# When does a dislocation core open in an etching melt?

## Problem

A zinc-blende III–V crystal, a model system of the GaAs kind, is etched in molten KOH. A straight screw dislocation with Burgers vector $\tfrac12\langle110\rangle$ runs through it. The melt can dissolve the core and leave a hollow cylinder of radius $r$. In this model an etch pit opens when that cylinder can widen without limit.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 700 K | given |
| Saturation ratio of melt A, $S_A$ | 0.8 | given |
| Saturation ratio of melt B, $S_B$ | 0.4 | given |
| Shear modulus $G$ | 40 GPa | assumed |
| Burgers vector length $b$ | 0.4 nm | assumed |
| Crystal–melt interface energy $\gamma$ | 0.2 J/m² | assumed |
| Starting radius of the hollow core $r_0$ | 0.3 nm | assumed |

The saturation ratio is $S=Q/K$. Here $Q$ is the reaction quotient for dissolving one formula unit and $K$ is its equilibrium value. The undersaturation is $1-S$.

1. Derive the dissolution free energy per volume above which the core opens without a barrier.
2. Convert it into a threshold for $S$.
3. Decide what happens in each melt. If there is a barrier, find its height per length of dislocation.

**Premises.** The crystal is an isotropic, linear elastic cylinder of fixed outer radius $R$, coaxial with the dislocation and held against twisting. The interface energy does not depend on $r$ or on direction. End surfaces are left out, and the melt composition stays fixed.

## Solution

### Build the energy

**Pause and predict.** Three energies change as the hollow core widens. Which of them favour widening?

*Elastic energy.* Around a screw dislocation the shear strain at distance $\rho$ is $b/(2\pi\rho)$, so the energy density is $\tfrac12G[b/(2\pi\rho)]^2$. This field puts no traction on the cylindrical wall, so it remains the solution when the core is hollow. Per length of dislocation,

$$\int_r^R \frac G2\left(\frac{b}{2\pi\rho}\right)^2 2\pi\rho\,d\rho = A\ln\frac Rr,\qquad A=\frac{Gb^2}{4\pi}.$$

*Interface energy.* The wall costs $2\pi r\gamma$ per length.

*Dissolution.* Let $g>0$ be the free energy released per volume of unstrained crystal dissolved. The contribution is $-\pi r^2g$.

The sum is

$$E(r)=A\ln\frac Rr+2\pi\gamma r-\pi g r^2 .$$

The elastic and dissolution terms favour widening; the interface term opposes it.

### Find the threshold

**Pause and predict.** What must be true of the slope $dE/dr$ if no barrier stands in the way at any radius?

It must never be positive. The slope is

$$\frac{dE}{dr}=2\pi\gamma-\left(\frac Ar+2\pi g r\right).$$

The bracket is a sum of two positive terms with the fixed product $2\pi gA$. By the inequality of arithmetic and geometric means, its smallest value is $2\sqrt{2\pi gA}$, reached at $r=\sqrt{A/(2\pi g)}$. The largest slope is therefore

$$\left(\frac{dE}{dr}\right)_{\max}=2\pi\gamma-2\sqrt{2\pi gA}.$$

Setting it to zero gives $g^*=\pi\gamma^2/(2A)$, or

$$\boxed{g^*=\frac{2\pi^2\gamma^2}{Gb^2}}$$

For $g>g^*$ the slope is negative at every radius. At $g=g^*$ it touches zero at one radius,

$$r^*=\frac{A}{\pi\gamma}=\frac{Gb^2}{4\pi^2\gamma}.$$

Now insert the data:

- $Gb^2$ = (40 GPa)(0.4 nm)² = 6.40 × 10⁻⁹ J/m
- $g^*$ = 2π²(0.2 J/m²)² / (6.40 × 10⁻⁹ J/m) = 1.23 × 10⁸ J/m³
- $r^*$ = (6.40 × 10⁻⁹ J/m) / [4π²(0.2 J/m²)] = 0.811 nm

The units agree: (J/m²)² divided by J/m is J/m³, and J/m divided by J/m² is m.

### Translate into saturation

**Pause and predict.** The melt is described by $S$, a pure number. Which two quantities connect it to an energy per volume?

They are the thermal energy and the volume $\Omega$ of one formula unit. The reaction free energy per formula unit is $k_BT\ln(Q/K)$, so dissolution releases

$$g\,\Omega=k_BT\ln\frac1S .$$

A zinc-blende cube of edge $a$ holds four formula units, and $b=a/\sqrt2$. Hence

$$\Omega=\frac{a^3}{4}=\frac{b^3}{\sqrt2},$$

which is 0.0453 nm³. The threshold energy per formula unit is

$g^*\Omega$ = (1.23 × 10⁸ J/m³)(4.53 × 10⁻²⁹ m³) = 5.58 × 10⁻²¹ J = 34.8 meV.

With $k_BT$ = 60.3 meV, the threshold saturation ratio is

$$S^*=\exp\left(-\frac{g^*\Omega}{k_BT}\right),$$

so $S^*$ = 0.561. The core opens without a barrier when $S<S^*$, that is, when the undersaturation exceeds $1-S^*$ = 0.439.

### Judge the two melts

**Pause and predict.** Which melt opens the core freely? Compare each $S$ with $S^*$ before reading on.

| Melt | $S$ | $g=(k_BT/\Omega)\ln(1/S)$ | $g/g^*$ |
|---|---|---|---|
| A | 0.8 | 4.77 × 10⁷ J/m³ | 0.386 |
| B | 0.4 | 1.96 × 10⁸ J/m³ | 1.59 |

**Melt B** lies beyond the threshold. Since $2\pi gA=\pi^2\gamma^2g/g^*$, its largest slope is

$$\left(\frac{dE}{dr}\right)_{\max}=2\pi\gamma\left(1-\sqrt{\frac g{g^*}}\right),$$

which equals −0.326 J/m². It is negative, so every increase in radius lowers the energy.

**Melt A** lies below the threshold. Setting the slope to zero gives

$$2\pi g r^2-2\pi\gamma r+A=0.$$

With $s=\sqrt{1-g/g^*}$, the two roots are

$$r_1=\frac{r^*}{1+s},\qquad r_2=\frac{r^*}{1-s}.$$

Here $s$ = 0.783, $r_1$ = 0.455 nm and $r_2$ = 3.74 nm.

**Pause and predict.** The core starts at $r_0$ = 0.3 nm. Where does it stop?

The slope is negative below $r_1$, positive between the roots and negative beyond $r_2$. Since $r_0<r_1$, the core widens downhill to $r_1$ and stops in a minimum. To widen further it must cross the maximum at $r_2$.

For the barrier, use $r_1+r_2=\gamma/g$. Then $\pi g(r_2^2-r_1^2)=\pi\gamma(r_2-r_1)$, which cancels half of the interface term:

$$\Delta E=E(r_2)-E(r_1)=\pi\gamma(r_2-r_1)-A\ln\frac{r_2}{r_1}.$$

Inserting the roots and $\pi\gamma r^*=A$ gives

$$\Delta E=A\left[\frac{2s}{1-s^2}-\ln\frac{1+s}{1-s}\right].$$

With $A$ = 3.18 eV/nm, the barrier is $\Delta E$ = 6.19 eV per nm of dislocation for uniform widening.

### Check the threshold from below

**Pause and predict.** What should happen to $\Delta E$ as $g$ rises towards $g^*$?

Then $s\to0$, and the bracket tends to zero. Its derivative with respect to $s$ is $4s^2/(1-s^2)^2$, which is positive for $0<s<1$. The barrier is thus positive for every $0<g<g^*$, falls steadily as $g$ rises, and vanishes at $g^*$.

The plot below shows this barrier against the saturation ratio $S$ at 700 K, with $G$ = 40 GPa, $b$ = 0.4 nm and $\gamma$ = 0.2 J/m² held fixed; where no barrier exists, it is drawn as zero. The curve leaves zero at $S^*$ = 0.561 and climbs ever more steeply as $S$ increases. Melt B lies on the barrier-free side, melt A on the rising branch.

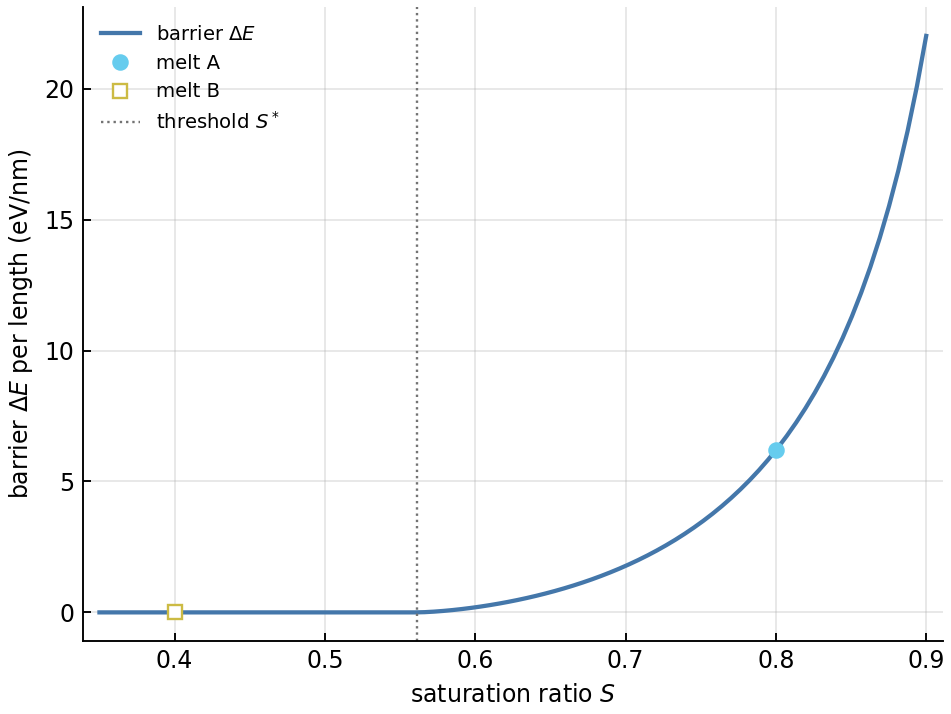

This also shows that the threshold applies to the chosen starting radius. For $0<g<g^*$ we have $r_1>r^*/2$, and $r^*/2$ = 0.405 nm exceeds $r_0$. The core therefore starts on the inner side of the barrier throughout that range.

## Answer

The model core opens without a barrier when $g>2\pi^2\gamma^2/(Gb^2)$ = 1.23 × 10⁸ J/m³, equivalent at 700 K to $S$ < 0.561. Melt B opens it freely. Melt A leaves a hollow core of radius 0.455 nm behind a barrier of 6.19 eV/nm. These numbers belong to the model with its assumed parameters.